# Which motion feels the quadrupole term most?

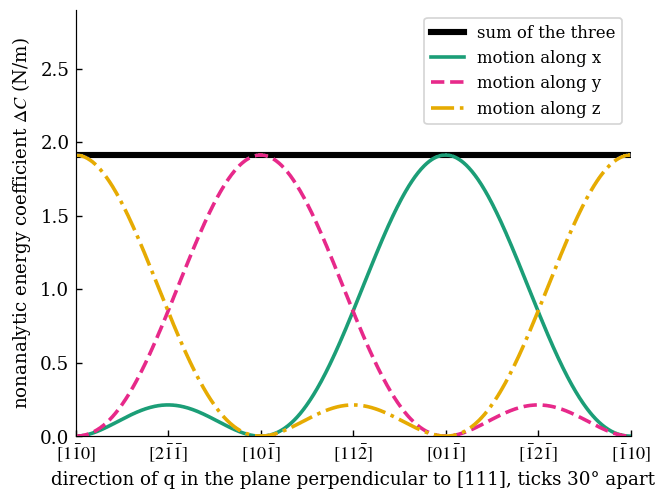

The flat black line doesn't make x, y and z interchangeable. It is the sum of three separate cases, in each of which silicon's two sublattices move oppositely along one cube axis. The best choice depends on **q**: follow the uppermost coloured curve. Each axis leads over 60° in total, and the lead changes hands where two curves cross high up.

The tick labels tell you why. Motion along x creates a macroscopic charge proportional to $q_yq_z$, and $\Delta C$ goes as its square; permute the letters for y and z. At $[11\bar2]$ the products are $(-2,-2,1)$, so the contributions stand as 4:4:1. Check that against the heights above this tick.

There is also a fourth option: tilt the motion. The charges from x, y and z add before squaring, so moving along $[22\bar1]$ makes them all reinforce. For the same total amplitude, this one motion reaches the black line, a little over twice what x or y gives alone. At $[01\bar1]$ tilting gains nothing: one axis already gets everything.

These curves are the leading small-$q$ formula at fixed $|\mathbf q|$, with rough silicon inputs. They rank this one contribution, not the full phonon energies. The flatness belongs to this plane, too: along [100] all three terms vanish.